# Larmor precession of state multipoles and the Hanle curve

## The level, the field and the detector

An excited level of angular momentum $J\ge 1$ has sublevels $|M\rangle$, quantised along $z$, and a population lifetime $\tau$. Measure $\mathbf J$ in units of $\hbar$ and write the magnetic moment as $-g_J\mu_B\mathbf J$, which fixes the sign of $g_J$. In a static field $B$ along $z$,

$$H=\hbar\omega_LJ_z,\qquad \omega_L=\frac{g_J\mu_BB}{\hbar},\qquad b\equiv\omega_L\tau. \tag{1}$$

The density operator $\rho$ of the level has the excited population as its trace. With Condon–Shortley phases, define the tensor operators

$$T_{KQ}=\sum_{M,M'}(-1)^{J-M'}\langle JM;J\,{-M'}|KQ\rangle\,|M\rangle\langle M'|. \tag{2}$$

They are orthonormal under the trace and obey $T_{KQ}^\dagger=(-1)^QT_{K,-Q}$. The state multipoles are the coefficients in

$$\rho=\sum_{K,Q}\rho_{KQ}T_{KQ},\qquad \rho_{KQ}=\mathrm{Tr}(\rho\,T_{KQ}^\dagger). \tag{3}$$

Rank $K=1$ is called orientation and rank $K=2$ alignment. A superscript $(0)$ marks a steady-state value in zero field.

A detector on the $+z$ axis collects electric-dipole fluorescence to one final level, whose projector is $\Pi$, and weights all Zeeman components equally. Its linear analyser makes an angle $\theta$ with $x$, counted towards $y$. With dipole components $d_\pm=d_x\pm id_y$, the analyser selects $d_\theta=\tfrac12(d_+e^{-i\theta}+d_-e^{i\theta})$. The intensity is, with a constant $C$,

$$I(\theta)=C\,\mathrm{Tr}(\rho\,d_\theta\Pi d_\theta)=\tfrac12\left(S_0+S_1\cos2\theta+S_2\sin2\theta\right).$$

Multiplying out and comparing the terms in $e^{\pm2i\theta}$ gives the Stokes parameters

$$S_0=\tfrac C2\,\mathrm{Tr}\big[\rho\,(d_+\Pi d_-+d_-\Pi d_+)\big],\qquad S_1+iS_2=C\,\mathrm{Tr}(\rho\,d_+\Pi d_+). \tag{4}$$

The transverse orientation is measured by $\langle J_+\rangle=\langle J_x\rangle+i\langle J_y\rangle=\mathrm{Tr}(\rho J_+)$.

## Route 1: tensor algebra in the time domain

### The equation of motion

Let a source feed the level at a constant rate, described by an operator $\Lambda$ that is independent of $B$ and of $\rho$. Let every element of $\rho$ decay at the rate $1/\tau$. Then

$$\dot\rho=-i\omega_L[J_z,\rho]-\frac{\rho}{\tau}+\Lambda. \tag{5}$$

> **Predict.** Insert the expansion (3). Does the commutator couple one multipole to another?

It does not. An irreducible tensor operator satisfies $[J_z,T_{KQ}]=Q\,T_{KQ}$, so each term of the expansion reproduces itself. Expand $\Lambda$ in the same way and use orthonormality:

$$\dot\rho_{KQ}=-\left(\frac1\tau+iQ\omega_L\right)\rho_{KQ}+\Lambda_{KQ}. \tag{6}$$

### Free precession

With the source switched off, the solution is

$$\rho_{KQ}(t)=\rho_{KQ}(t=0)\,e^{-t/\tau}\,e^{-iQ\omega_Lt}.$$

The field contributes a phase that advances at the rate $Q\omega_L$, whatever the rank. The same commutator gives

$$e^{-i\varphi J_z}T_{KQ}\,e^{i\varphi J_z}=e^{-iQ\varphi}T_{KQ},$$

so this phase describes a rigid rotation of the state about $z$ through $\varphi=\omega_Lt$. This is Larmor precession, and it runs from $x$ towards $y$ when $\omega_L>0$.

> **Predict.** A phase factor has modulus one. Can the field nevertheless reduce a multipole when the source runs continuously?

### The steady state

It can, because the ensemble contains molecules of different ages. Those excited a time $s$ ago have survived with probability $e^{-s/\tau}$ and have turned through $\omega_Ls$. Adding all ages solves (6) with $\dot\rho_{KQ}=0$:

$$\rho_{KQ}=\Lambda_{KQ}\int_0^\infty e^{-s/\tau-iQ\omega_Ls}\,ds=\frac{\tau\Lambda_{KQ}}{1+iQ\omega_L\tau}.$$

The numerator is the zero-field value, so

$$\boxed{\rho_{KQ}=\frac{\rho_{KQ}^{(0)}}{1+iQ\omega_L\tau}} \tag{7}$$

Components with $Q=0$ are unchanged, and the others shrink because contributions with different phases are added.

### The observables

> **Predict.** Which multipole does $S_1+iS_2$ measure: $\rho_{22}$ or $\rho_{2,-2}$?

The projector $\Pi$ is a scalar, and $d_+$ is proportional to the $+1$ spherical component of a vector. Hence $d_+\Pi d_+$ is the $Q=2$ component of a rank-2 tensor. By the Wigner–Eckart theorem it is a multiple of $T_{22}$ within the level. The adjoint relation and (3) give

$$\mathrm{Tr}(\rho\,T_{KQ})=(-1)^Q\rho_{K,-Q},$$

so $S_1+iS_2$ measures $\rho_{2,-2}$. Likewise $J_+$ is a multiple of $T_{11}$, and $\langle J_+\rangle$ measures $\rho_{1,-1}$. The operator in $S_0$ commutes with $J_z$ and therefore consists of $Q=0$ components. Equation (7) now yields

$$S_0=S_0^{(0)},\qquad S_1+iS_2=\frac{S_1^{(0)}+iS_2^{(0)}}{1-2ib},\qquad \langle J_+\rangle=\frac{\langle J_+\rangle^{(0)}}{1-ib}. \tag{8}$$

## Route 2: interfering amplitudes in the frequency domain

This route starts from (1)–(4) and the Schrödinger equation for a driven level. It uses neither the master equation nor the tensor commutator.

### One frequency, one lower sublevel

Light of angular frequency $\omega$ drives the molecule from a lower sublevel $m$, whose energy is taken as zero. The unshifted upper level lies at $\hbar\omega_0$. Treat the light to first order, keep the resonant part of the coupling (the rotating-wave approximation), and write its matrix element to $|M\rangle$ as $\hbar v_{Mm}e^{-i\omega t}$.

A population lifetime $\tau$ means that each amplitude decays at the rate $1/(2\tau)$. The upper amplitudes therefore obey

$$i\dot c_M=\left(\omega_0+M\omega_L-\frac{i}{2\tau}\right)c_M+v_{Mm}e^{-i\omega t}.$$

With the detuning $\delta=\omega-\omega_0$, the stationary solution is

$$c_M=\frac{v_{Mm}\,e^{-i\omega t}}{\delta-M\omega_L+i/(2\tau)}. \tag{9}$$

Each sublevel has its own resonance, centred at $\delta=M\omega_L$, and $|c_M|^2$ has full width $1/\tau$ at half maximum.

> **Predict.** The product $c_Mc_{M'}^*$ is constant in time. Where can a dependence on $(M-M')\omega_L\tau$ come from?

### Adding the frequencies

It comes from the overlap of two resonances: $(M-M')\omega_L\tau$ is their separation divided by their width.

Take light whose frequency components have random relative phases and a common polarisation. Give it a flat spectrum, with weight $w\,d\delta$ and constant $w$. Take the lower level to be an incoherent mixture of its sublevels, with weights $p_m$ independent of $B$. Products of amplitudes then add:

$$\rho_{MM'}=w\sum_m p_m\,v_{Mm}v_{M'm}^*\;\mathcal I_{MM'},$$

$$\mathcal I_{MM'}=\int_{-\infty}^{\infty}\frac{d\delta}{\left[\delta-M\omega_L+\frac{i}{2\tau}\right]\left[\delta-M'\omega_L-\frac{i}{2\tau}\right]}.$$

A Zeeman shift of the lower sublevel moves the origin of $\delta$. This leaves the integral over the whole axis unchanged, so the lower level's $g$ factor drops out.

> **Predict.** Close the contour in the upper half-plane. Which pole is enclosed, and does the answer depend on $M+M'$?

The integrand falls as $\delta^{-2}$, so the large arc contributes nothing. The enclosed pole is $\delta=M'\omega_L+i/(2\tau)$, and the residue theorem gives

$$\mathcal I_{MM'}=\frac{2\pi i}{(M'-M)\omega_L+i/\tau}=\frac{2\pi\tau}{1+i(M-M')b}.$$

The sum $M+M'$ has cancelled. Consequently

$$\rho_{MM'}=\frac{\rho_{MM'}^{(0)}}{1+i(M-M')b},\qquad \rho_{MM'}^{(0)}=2\pi\tau w\sum_mp_m\,v_{Mm}v_{M'm}^*. \tag{10}$$

### Multipoles and observables

By (2) and (3),

$$\rho_{KQ}=\sum_{M,M'}(-1)^{J-M'}\langle JM;J\,{-M'}|KQ\rangle\,\rho_{MM'}.$$

The Clebsch–Gordan coefficient vanishes unless $M-M'=Q$. Every surviving term thus has the denominator $1+iQb$, which comes out of the sum and gives (7).

> **Predict.** Can you obtain (8) from selection rules, without forming multipoles?

Write $\mathrm{Tr}(\rho A)=\sum_{M,M'}\rho_{MM'}\langle M'|A|M\rangle$ and recall that $d_\pm$ changes the magnetic quantum number by $\pm1$.

- The operator in $S_0$ has $M'=M$, so (10) leaves $S_0$ unchanged.
- The operator $d_+\Pi d_+$ has $M'=M+2$, so each term of $S_1+iS_2$ is divided by $1-2ib$.
- The operator $J_+$ has $M'=M+1$, so each term of $\langle J_+\rangle$ is divided by $1-ib$.

These are the three relations (8), with the same signs.

## Reading off the Hanle curves

Choose $x$ along the zero-field linear polarisation, so that $S_2^{(0)}=0$ and $P_0=S_1^{(0)}/S_0>0$. The real and imaginary parts of (8) are

$$\frac{S_1}{S_0}=\frac{P_0}{1+4b^2},\qquad \frac{S_2}{S_0}=\frac{2bP_0}{1+4b^2}. \tag{11}$$

> **Predict.** You turn the analyser to follow the intensity maximum. Does the polarisation still fall as a Lorentzian?

It falls more slowly, because part of the loss in $S_1$ is a rotation into $S_2$. The degree of linear polarisation is $P=|S_1+iS_2|/S_0$. The maximum of $I(\theta)$ lies at $\theta=\chi$, where $2\chi=\arg(S_1+iS_2)$. Hence

$$\boxed{P=\frac{P_0}{\sqrt{1+(2\omega_L\tau)^2}},\qquad \tan2\chi=2\omega_L\tau} \tag{12}$$

Since $S_1>0$, the angle satisfies $|\chi|<\pi/4$, and it has the sign of $g_JB$.

Now take a source that produces the transverse orientation $\langle J_x\rangle^{(0)}=J_0$, $\langle J_y\rangle^{(0)}=0$, with $J_0>0$. Equation (8) gives

$$\boxed{\frac{\langle J_x\rangle}{J_0}=\frac1{1+b^2},\qquad \frac{\langle J_y\rangle}{J_0}=\frac{b}{1+b^2},\qquad \frac{|\langle J_+\rangle|}{J_0}=\frac1{\sqrt{1+b^2}}} \tag{13}$$

The Lorentzian $1/(1+\omega_L^2\tau^2)$ describes the component along the original direction. The length of the transverse vector falls as its square root, and the vector turns through $\arctan b$.

## A rovibronic level with a small $g_J$

Consider a model diatomic molecule in a process gas, without collisions or nuclear spin. Its excited rovibronic level has the assumed parameters $J$ = 20, $g_J$ = 0.05 and $\tau$ = 800 ns. Light polarised along $x$ excites it from an isotropic level $J-1$, and the detected line also ends on a level $J-1$.

To find $P_0$, set $B=0$ and quantise along $x$, with quantum number $n$. The population of sublevel $n$ is proportional to

$$f_n=\langle J-1,n;1\,0|Jn\rangle^2=\frac{J^2-n^2}{J(2J-1)}.$$

The same $f_n$ is the share of that sublevel's line strength carried by $d_x$. The remainder is divided equally between $d_y$ and $d_z$. The population-weighted share is

$$\bar f=\frac{\sum_nf_n^2}{\sum_nf_n}=\frac{4J^2+1}{5J(2J-1)}.$$

The intensities polarised along $x$ and $y$ are in the ratio $\bar f:(1-\bar f)/2$, so

$$P_0=\frac{3\bar f-1}{\bar f+1}=\frac{(J+1)(2J+3)}{14J^2-5J+1},$$

which is 0.164 for the model.

> **Predict.** Which of $J$, $g_J$ and $\tau$ set the field at which $S_1$ is halved?

Equation (11) requires $|b|=1/2$, so

$$B_{1/2}=\frac{\hbar}{2|g_J|\mu_B\tau}.$$

The width depends on the product $|g_J|\tau$ and is independent of $J$: a smaller $|g_J|$ widens the curve. For the model, $B_{1/2}$ = 0.142 mT. The component $\langle J_x\rangle$ is halved at twice that field, 0.284 mT.

The plot below shows $S_1/S_0$, $S_2/S_0$ and $P$, each divided by $P_0$, against $B$ for $g_J$ = 0.05 and $\tau$ = 800 ns, together with $\langle J_x\rangle/J_0$ for a source that orients the level along $x$. At $B_{1/2}$, where $S_1$ is halved, the dispersion-shaped $S_2$ reaches its maximum and equals $S_1$, so $P$ has fallen only to $P_0/\sqrt2$. The Lorentzian of $\langle J_x\rangle$ is twice as wide as that of $S_1$, because it belongs to $|Q|=1$ rather than $|Q|=2$.

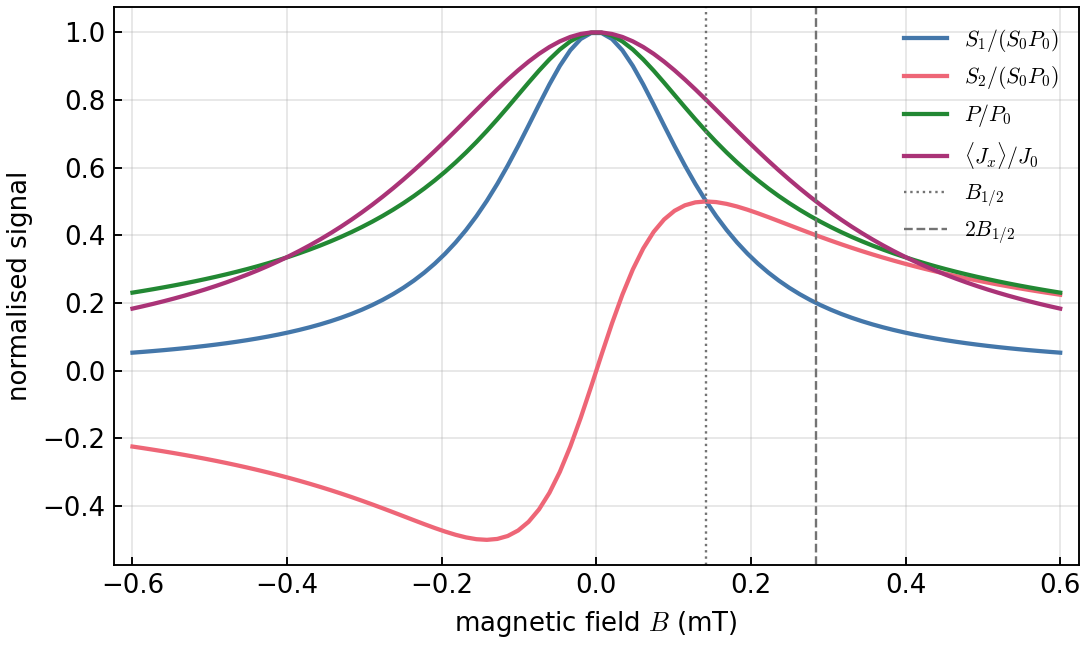

The table evaluates (11)–(13) for the model. Its last column refers to a source that orients the level along $x$.

| $B$ (mT) | $b$ | $S_1/S_0$ | $P$ | $\chi$ (degrees) | $\langle J_x\rangle/J_0$ |
|---|---|---|---|---|---|
| 0.1 | 0.352 | 0.110 | 0.134 | 17.6 | 0.890 |
| 0.2 | 0.704 | 0.0551 | 0.0951 | 27.3 | 0.669 |
| 0.5 | 1.76 | 0.0123 | 0.0449 | 37.1 | 0.244 |

## What each route assumes

**Both routes** assume an isolated level of definite $J$, without hyperfine structure, whose Zeeman shifts are linear in $M$ and $B$. The field is static and uniform, and the lifetime is independent of $M$ and $B$. The polarisation formulas also assume dipole emission along the field, with equal weight for all Zeeman components.

**Route 1** assumes the master equation (5), with a constant source independent of $B$ and $\rho$. It leaves the excitation mechanism open and gives the transient as well as the steady state. Because the equations (6) are uncoupled, each rank may be given its own decay time $\tau_K$. Then $\tau_2$ replaces $\tau$ in (11) and (12), and $\tau_1$ replaces it in (13).

**Route 2** assumes optical excitation to first order, the rotating-wave approximation and one damping rate for all amplitudes. It also assumes an incoherent lower level with fixed weights and a flat spectrum with random phases. From these premises it derives the source that Route 1 postulates, since (10) identifies

$$\Lambda_{MM'}=2\pi w\sum_mp_m\,v_{Mm}v_{M'm}^*,$$

which is independent of the field.

> **Predict.** Replace the flat spectrum by a single frequency at $\delta=0$, for a molecule at rest. Does (12) survive?

Take the sequence $J=0\to1\to0$ with $x$-polarised light, so that the couplings to $M=\pm1$ have equal moduli. Equation (9) gives

$$\rho_{M=1,M'=1}=\rho_{M=-1,M'=-1}\propto\frac1{1+4b^2},\qquad \rho_{M=-1,M'=1}\propto\frac1{(1-2ib)^2}.$$

Now $S_0$ and $|S_1+iS_2|$ fall by the same factor. The degree of polarisation stays at its zero-field value, and the direction turns according to $\tan\chi=2b$. Both relations in (12) are changed, so the premise about the spectrum cannot be dropped from Route 2.